Dear colleague,

Suppose that the off periods of a blinking CdSe/ZnS quantum dot are independent of one another and have a power-law tail. You start the dot in an off period, wait for a delay $t_a$, and then watch it for a time $t$. I derive here the probability that it stays dark throughout, the distribution of the wait until it first lights up, and the mean number of times it does so. I first treat the on periods as flashes of zero duration, then give them a finite length, and finish with numbers for a model dot.

## 1. Premises and conventions

**Premise 1: renewal.** The off periods $T_1,T_2,\dots$ are independent positive random variables with a common probability density $\psi$. An *event* is the flash that ends one off period and starts the next. The $n$th event occurs at $S_n=T_1+\dots+T_n$.

**Premise 2: preparation.** The first off period begins at time $S_0=0$, which is not counted as an event. Averages are taken over repetitions of this preparation or, equivalently, over independent dots with the same $\psi$.

**Premise 3: power-law tail.** For an exponent $0<a<1$,

$$\psi(u)\sim\frac{a\,\tau^a}{\Gamma(1-a)}\,u^{-1-a}\qquad(u\to\infty).\tag{1}$$

The sign $\sim$ means that the ratio of the two sides tends to one. Equation (1) defines the time $\tau$: if you write the tail as $A\,u^{-1-a}$, then $\tau^a=A\,\Gamma(1-a)/a$. Integration gives the probability that an off period outlasts $u$,

$$\Psi(u)=\int_u^\infty\psi(u')\,du'\sim\frac{1}{\Gamma(1-a)}\left(\frac{\tau}{u}\right)^a.\tag{2}$$

The mean off period is $\int_0^\infty\Psi(u)\,du$, which diverges because $a<1$.

The delay $t_a$ is called the *age*; its subscript is a label and does not refer to the exponent. The observation window is the interval $(t_a,t_a+t]$. The *forward recurrence time* $t_1$ is the wait from $t_a$ to the first event after $t_a$. The window is empty precisely when $t_1>t$, and I write $P_0(t_a,t)$ for the probability of this. The *ageing limit* means

$$\frac{t_a}{\tau}\to\infty\quad\text{at fixed }\psi\text{ and fixed }x=\frac{t}{t_a}>0.$$

Laplace transforms carry a hat, $\hat\psi(s)=\int_0^\infty e^{-su}\psi(u)\,du$, with $s>0$.

## 2. Two relations that hold at any age

Let $\psi_n$ be the density of $S_n$. The mean rate of events at time $u$ and the mean number of events up to time $u$ are

$$r(u)=\sum_{n=1}^\infty\psi_n(u),\qquad U(u)=\int_0^u r(u')\,du'.$$

By Premise 1, $\psi_n$ is the $n$-fold convolution of $\psi$ with itself, so its transform is $\hat\psi^{\,n}$. Since $0<\hat\psi(s)<1$, the geometric series converges, and

$$\hat r(s)=\frac{\hat\psi(s)}{1-\hat\psi(s)}.\tag{3}$$

Now consider an empty window. One single off period must cover it: for some $n\ge0$ we have $S_n\le t_a$ and $S_{n+1}>t_a+t$. Different values of $n$ exclude one another, so their probabilities add.

For $n=0$ the first off period outlasts $t_a+t$, which has probability $\Psi(t_a+t)$. For $n\ge1$ the $n$th event falls in $du$ around some $u\le t_a$, with probability $\psi_n(u)\,du$. The following off period must then outlast $t_a+t-u$, which by independence has probability $\Psi(t_a+t-u)$. Integrating over $u$ and summing over $n$ gives

$$P_0(t_a,t)=\Psi(t_a+t)+\int_0^{t_a}\Psi(t_a+t-u)\,r(u)\,du.\tag{4}$$

Equations (3) and (4) rest on Premises 1 and 2, so they also apply to exponential off periods, $\Psi(u)=e^{-ku}$. In that case $\hat\psi=k/(k+s)$, equation (3) gives the constant rate $r=k$, and (4) becomes

$$P_0=e^{-k(t_a+t)}+e^{-kt}\left(1-e^{-kt_a}\right)=e^{-kt}.$$

The delay has dropped out. By *ageing* I mean the opposite behaviour, a dependence of $P_0$ on $t_a$ that persists however large $t_a$ becomes. I now show that Premise 3 produces it.

## 3. The mean number of events

To use (3) we need $\hat\psi$ at small $s$. Since $\psi=-\Psi'$ and $\Psi(0)=1$, integration by parts gives $1-\hat\psi(s)=s\hat\Psi(s)$. With the substitution $y=su$,

$$\frac{1-\hat\psi(s)}{(\tau s)^a}=\int_0^\infty e^{-y}\,\frac{\Psi(y/s)}{(\tau s)^a}\,dy.$$

By (2), the fraction under the integral tends to $y^{-a}/\Gamma(1-a)$ as $s\to0$. Equation (2) and $\Psi\le1$ also imply that $u^a\Psi(u)$ is bounded, so the integrand lies below a constant times the integrable function $e^{-y}y^{-a}$. The dominated convergence theorem therefore lets us take the limit inside. Because $\int_0^\infty e^{-y}y^{-a}dy=\Gamma(1-a)$, the limit is one, and

$$1-\hat\psi(s)\sim(\tau s)^a,\qquad \hat r(s)\sim(\tau s)^{-a}\qquad(s\to0).\tag{5}$$

The second statement follows from the first by (3), since $\hat\psi\to1$.

Karamata's Tauberian theorem takes us back to the time domain. It states that if $U$ is nondecreasing with $U(0)=0$, and $\int_0^\infty e^{-su}\,dU(u)\sim Cs^{-a}$ as $s\to0$ with $a>0$, then $U(u)\sim Cu^a/\Gamma(1+a)$ as $u\to\infty$. Our $U$ is nondecreasing because $r\ge0$, and the integral in the theorem is $\hat r(s)$. Hence

$$U(u)\sim\frac{1}{\Gamma(1+a)}\left(\frac{u}{\tau}\right)^a.\tag{6}$$

The mean number of events in the window is $\langle n\rangle=U(t_a+t)-U(t_a)$. In the ageing limit $U(t_a+t)/U(t_a)$ tends to $(1+x)^a$, which exceeds one, so the leading terms do not cancel in the difference. This gives the first result:

$$\boxed{\langle n\rangle\sim\frac{(t_a+t)^a-t_a^a}{\tau^a\,\Gamma(1+a)}}\tag{7}$$

The derivative of the numerator with respect to $t_a$ is $a[(t_a+t)^{a-1}-t_a^{a-1}]$, which is negative. In the ageing limit, a window of given length thus contains fewer flashes on average the later you open it, although the distribution of the individual off periods has not changed.

## 4. The probability of an empty window

In (4) put $u=t_ay$ and $t=xt_a$, and define $F(y)=U(t_ay)/U(t_a)$. The function $F$ rises from 0 to 1 on the interval $0\le y\le1$, so it is a probability distribution function, and $r(u)\,du=U(t_a)\,dF(y)$. Multiplying and dividing by $\Psi(t_a)$, we obtain

$$P_0=\Psi(t_a+t)+\Psi(t_a)\,U(t_a)\int_0^1\frac{\Psi\big(t_a(1+x-y)\big)}{\Psi(t_a)}\,dF(y).\tag{8}$$

I take the ageing limit of each of the four ingredients in turn.

1. The first term tends to zero by (2).

2. In the product $\Psi(t_a)U(t_a)$ the powers of $t_a/\tau$ from (2) and (6) cancel. With $\Gamma(1+a)=a\Gamma(a)$ and Euler's reflection formula $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$, the product tends to
$$\frac{1}{\Gamma(1-a)\,\Gamma(1+a)}=\frac{\sin\pi a}{\pi a}.$$

3. The ratio under the integral tends to $(1+x-y)^{-a}$. The convergence is uniform in $y$, because the argument of the numerator is at least $xt_a$, which grows without bound. The limit is continuous on $0\le y\le1$, because $x>0$.

4. By (6), $F(y)$ tends to $y^a$, whose differential is $a\,y^{a-1}dy$.

The Helly–Bray theorem says that when distribution functions on a closed bounded interval converge to a distribution function, the integrals of any fixed continuous function converge too. The uniform convergence in step 3 allows us to replace the ratio by its limit, and the theorem then applies. Therefore $P_0\to\Phi(x)$, where

$$\Phi(x)=\frac{\sin\pi a}{\pi}\int_0^1y^{a-1}(1+x-y)^{-a}\,dy.$$

Substitute $y=(1+x)w$. The factor $y^{a-1}$ contributes $(1+x)^{a-1}$, the bracket contributes $(1+x)^{-a}$, and the differential contributes $1+x$. Their product is one, so $x$ remains in the upper limit alone, which becomes $1/(1+x)=t_a/(t_a+t)$. In terms of the incomplete beta function, taken without normalisation,

$$B(z;p,q)=\int_0^z w^{p-1}(1-w)^{q-1}\,dw,$$

the second result is

$$\boxed{P_0(t_a,t)\to\Phi(x)=\frac{\sin\pi a}{\pi}\,B\!\left(\frac{t_a}{t_a+t};\,a,\,1-a\right)}\tag{9}$$

The complete integral is $B(1;a,1-a)=\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$. Hence $\Phi$ falls from 1 at $x=0$ to 0 as $x\to\infty$, and it is the survival function of a normalised distribution.

Neither $\tau$ nor the shape of $\psi$ at short times appears in (9). In the ageing limit, your dark fractions for different delays therefore fall on one curve when plotted against $t/t_a$, and that curve is fixed by $a$.

The plot below shows this curve, $\Phi(x)$ from (9), for $a=1/4$, $1/2$ and $3/4$, with $x=t/t_a$ on a logarithmic axis. The fall is spread over several decades of $x$, and the smaller the exponent, the longer the dots stay dark. A window as long as the delay is empty with probability 0.78 for $a=1/4$, exactly $1/2$ for $a=1/2$, and 0.22 for $a=3/4$.

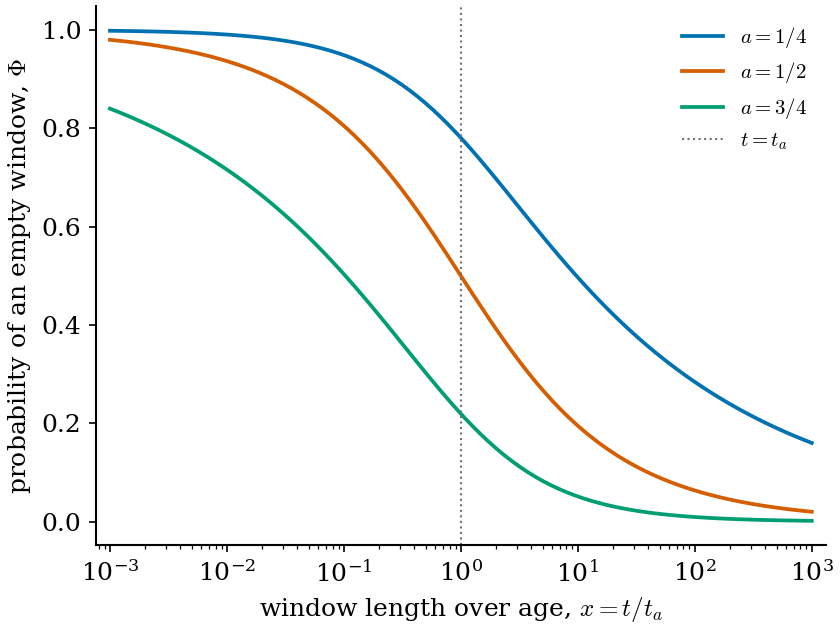

## 5. The forward recurrence time

Since $P_0$ is the probability that $t_1>t$, equation (9) says that $t_1/t_a$ converges in distribution. The density $h$ of the limiting distribution is minus the derivative of (9) with respect to $t$, taken at $t=t_1$. With $z=t_a/(t_a+t_1)$ we have

$$1-z=\frac{t_1}{t_a+t_1},\qquad-\frac{dz}{dt_1}=\frac{t_a}{(t_a+t_1)^2},\qquad z^{a-1}(1-z)^{-a}=\frac{t_a^{a-1}(t_a+t_1)}{t_1^a}.$$

By the chain rule, $h$ is $\sin(\pi a)/\pi$ times the product of the last two expressions. This is the third result, Dynkin's density:

$$\boxed{h(t_1;t_a)=\frac{\sin\pi a}{\pi}\,\frac{t_a^a}{t_1^a\,(t_a+t_1)}}\tag{10}$$

The scaled wait $\xi=t_1/t_a$ has the density

$$f(\xi)=\frac{\sin\pi a}{\pi}\,\frac{\xi^{-a}}{1+\xi},$$

which does not contain the age. Every quantile of the wait, including the median, is thus proportional to the delay. On logarithmic axes the slope of $h$ changes from $-a$ for $t_1\ll t_a$ to $-1-a$ for $t_1\gg t_a$. The first wait after a delay therefore has a different distribution from the later off periods in the same record, which follow $\psi$.

**Short and long windows.** In $1-\Phi(x)=\int_0^xf\,d\xi$, the factor $1/(1+\xi)$ lies between $1/(1+x)$ and 1. In $\Phi(x)=\int_x^\infty f\,d\xi$, write $\xi^{-a}/(1+\xi)$ as $\xi^{-1-a}$ times $\xi/(1+\xi)$; the latter factor lies between $x/(1+x)$ and 1. Integrating the remaining powers gives

$$1-\Phi(x)\sim\frac{\sin\pi a}{\pi(1-a)}\,x^{1-a}\quad(x\to0),\qquad\Phi(x)\sim\frac{\sin\pi a}{\pi a}\,x^{-a}\quad(x\to\infty).\tag{11}$$

The same bounds show that the first expression overestimates $1-\Phi$ by at most a factor $1+x$, and the second overestimates $\Phi$ by at most a factor $1+1/x$.

**Moments.** Euler's integral $\int_0^\infty\xi^{p-1}(1+\xi)^{-1}d\xi=\pi/\sin\pi p$ holds for $0<p<1$. With $p=1+q-a$ it gives the moments of the limiting distribution,

$$\langle\xi^q\rangle=\frac{\sin\pi a}{\sin\pi(a-q)},\qquad a-1<q<a.$$

For $q\ge a$ the integral diverges at large $\xi$, so the mean wait is infinite. The logarithm of the wait has finite moments. Its mean and variance are the first two derivatives of $\ln\langle\xi^q\rangle$ at $q=0$:

$$\langle\ln\xi\rangle=\pi\cot\pi a,\qquad\operatorname{Var}(\ln\xi)=\frac{\pi^2}{\sin^2\pi a}.\tag{12}$$

The cotangent decreases monotonically over $0<a<1$, so the mean of $\ln(t_1/t_a)$ determines the exponent without knowledge of $\tau$.

**The dots that do flash.** Empty windows contribute nothing to $\langle n\rangle$. The mean count among the windows with at least one event is therefore $\langle n\rangle/(1-P_0)$, which in the ageing limit is asymptotic to $n_*=\langle n\rangle/(1-\Phi)$. Now let $x$ become small. Expanding (7) to first order in $t$, and applying the reflection formula to (11), we find

$$\langle n\rangle\sim\frac{t\,t_a^{a-1}}{\tau^a\,\Gamma(a)},\qquad1-\Phi\sim\frac{(t/t_a)^{1-a}}{\Gamma(a)\,\Gamma(2-a)}.$$

Both quantities decay as $t_a^{a-1}$, and the age cancels in their ratio:

$$n_*\sim\Gamma(2-a)\left(\frac{t}{\tau}\right)^a.\tag{13}$$

In the ageing limit with small $x$, the mean count thus falls with the delay because fewer dots flash at all, while $n_*$ is independent of the delay to leading order in $x$.

## 6. The arcsine law

Let $t_L$ be the time of the last event at or before $t_a$, with $t_L=0$ if there has been none. For $0<z<1$, the statement $t_L\le zt_a$ means that the interval $(zt_a,t_a]$ is empty. This interval is a window of age $zt_a$ and length $(1-z)t_a$, so (9) gives

$$\operatorname{Prob}(t_L\le zt_a)\to\frac{\sin\pi a}{\pi}\,B(z;a,1-a).\tag{14}$$

This is the generalised arcsine law. Its density is proportional to $z^{a-1}(1-z)^{-a}$, and its mean is $B(1;1+a,1-a)/B(1;a,1-a)=a$. The off period in progress when you open the window has thus already lasted, on average, the fraction $1-a$ of the whole delay. The dot is found in an off period whose length grows in proportion to its age, which is why $t_a$ sets the time scale in (10).

For $a=1/2$, the substitution $w=\sin^2\theta$ turns $dw/\sqrt{w(1-w)}$ into $2\,d\theta$. Then $B(z;1/2,1/2)=2\arcsin\sqrt z$, and (9) becomes

$$\Phi=\frac{2}{\pi}\arcsin\sqrt{\frac{t_a}{t_a+t}}=1-\frac{2}{\pi}\arctan\sqrt{\frac{t}{t_a}}.\tag{15}$$

Solving $1-\Phi=p$ for $t$, we find that a fraction $p$ of the dots have flashed after the time

$$t_p=t_a\tan^2\frac{\pi p}{2}.\tag{16}$$

## 7. On periods of finite length

Now let each off period be followed by an on period. I assume that the on periods have a common density $\psi_{\rm on}$ with finite mean $\mu$, and that all on and off periods are mutually independent. The dot still starts at the beginning of an off period.

The beginnings of successive off periods again form a renewal process. Its interval is one full cycle, whose density has the transform $\hat\psi\,\hat\psi_{\rm on}$. The inequality $1-e^{-su}\le su$ gives $0\le1-\hat\psi_{\rm on}\le\mu s$, and therefore

$$1-\hat\psi\,\hat\psi_{\rm on}=(1-\hat\psi)+\hat\psi\,(1-\hat\psi_{\rm on})\sim(\tau s)^a,$$

because $\mu s/(\tau s)^a\to0$ for $a<1$. The mean number of completed cycles consequently obeys (6) with the same $\tau$.

The dot is dark throughout the window when an off period begins at or before $t_a$ and lasts beyond $t_a+t$. The probability of this is again (4), with $r$ the rate of cycle beginnings and $\Psi$ still the survival function of an off period. The passage from (4) to (9) used the asymptotic forms (2) and (6), and both remain true. Hence (9) is the limiting probability of a dark window, and (10) is the limiting density of the wait for light.

Switchings on and switchings off alternate, so their numbers in any window differ by at most one. The right side of (7) grows without bound in the ageing limit, so (7) also gives the mean number of switchings on. The three results thus hold in the ageing limit under Premises 1 to 3 for the off periods, with independent on periods of any finite mean.

## 8. A model with a bound at finite age

To compare the limit with a finite delay, I return to flashes of zero duration and choose a definite $\psi$. Let each off period end at a constant rate $v^2/\tau$, where $v>0$ is drawn afresh for each period from the density $2/[\pi(1+v^2)]$. Then

$$\Psi(u)=\frac{2}{\pi}\int_0^\infty\frac{e^{-v^2u/\tau}}{1+v^2}\,dv.$$

Inserting $1-v^2\le1/(1+v^2)\le1$ and doing the Gaussian integrals gives

$$\left(1-\frac{\tau}{2u}\right)\sqrt{\frac{\tau}{\pi u}}\le\Psi(u)\le\sqrt{\frac{\tau}{\pi u}}.\tag{17}$$

The same inequalities applied to $\psi=-\Psi'$ give $\psi\sim\sqrt{\tau}\,u^{-3/2}/(2\sqrt\pi)$, which is (1) with $a=1/2$ and the same $\tau$. The Laplace transform follows by partial fractions in $v^2$:

$$\hat\Psi(s)=\frac{2\tau}{\pi}\int_0^\infty\frac{dv}{(1+v^2)(\tau s+v^2)}=\frac{\tau}{\sqrt{\tau s}\,\left(1+\sqrt{\tau s}\right)}.$$

Thus $\hat\psi=1-s\hat\Psi=1/(1+\sqrt{\tau s})$, and (3) gives $\hat r=(\tau s)^{-1/2}$ for all $s$. Its inverse is $r(u)=1/\sqrt{\pi\tau u}$, so $U(u)=2\sqrt{u/(\pi\tau)}$. For this model, (7) is an equality at every age.

Put this $r$ and the upper bound of (17) into (4). The integral becomes $\pi^{-1}\int_0^{t_a}[u(t_a+t-u)]^{-1/2}du$, and the substitution $u=(t_a+t)w$ shows that it equals (15). Every argument of $\Psi$ in (4) is at least $t$, so the lower bound of (17) reduces each term by no more than the factor $1-\tau/(2t)$. Therefore

$$\left(1-\frac{\tau}{2t}\right)Q\le P_0\le Q,\qquad Q=\Phi+\sqrt{\frac{\tau}{\pi(t_a+t)}},\tag{18}$$

with $\Phi$ from (15). The added term comes from dots that are still in their first off period when the window closes.

## 9. Numbers for a model CdSe/ZnS dot

Describe the off periods by the model of section 8, with an assumed exponent $a$ = 0.5 and an assumed time $\tau$ = 1 ms. The numbers below belong to this model and are not measured properties of CdSe/ZnS. Take $N$ = 500 independent dots, a window of $t$ = 10 s, and four delays.

In the table, $\Phi$ is the limiting dark fraction (15), and $Q$ is the finite-age value from (18), which fixes $P_0$ to a relative accuracy of 5.0 × 10⁻⁵. The number of dark dots is binomial, so the standard error of the dark fraction, evaluated with $\Phi$, is $\sigma=\sqrt{\Phi(1-\Phi)/N}$. The last two columns are the mean count (7) and $n_*=\langle n\rangle/(1-\Phi)$.

| $t_a$ (s) | $\Phi$ | $Q$ | $\sigma$ | $\langle n\rangle$ | $n_*$ |
|---|---|---|---|---|---|
| 1 | 0.1950 | 0.2004 | 0.0177 | 82.7 | 103 |
| 10 | 0.5000 | 0.5040 | 0.0224 | 46.7 | 93.5 |
| 100 | 0.8050 | 0.8067 | 0.0177 | 17.4 | 89.3 |
| 1000 | 0.9365 | 0.9371 | 0.0109 | 5.63 | 88.7 |

In every row the finite-age correction $Q-\Phi$ is smaller than the standard error for this number of dots.

With no delay, the probability of a dark window would be $\Psi(t)$, which (17) puts at 0.00564, and the mean count would be 113. After a delay of 1000 s, the dark fraction is 0.937 and the mean count is 5.63. From the first row to the last, the mean count falls by a factor of 14.7. The ageing-limit estimate $n_*$ changes from 103 to 88.7, approaching the value 88.6 given by (13).

By (16), the median wait for the first flash equals the delay, and nine tenths of the dots have flashed after 39.9 times the delay. If you open the window after 100 s, you must therefore record for 100 s to see half of the model dots light up, and for 3990 s to see nine tenths of them.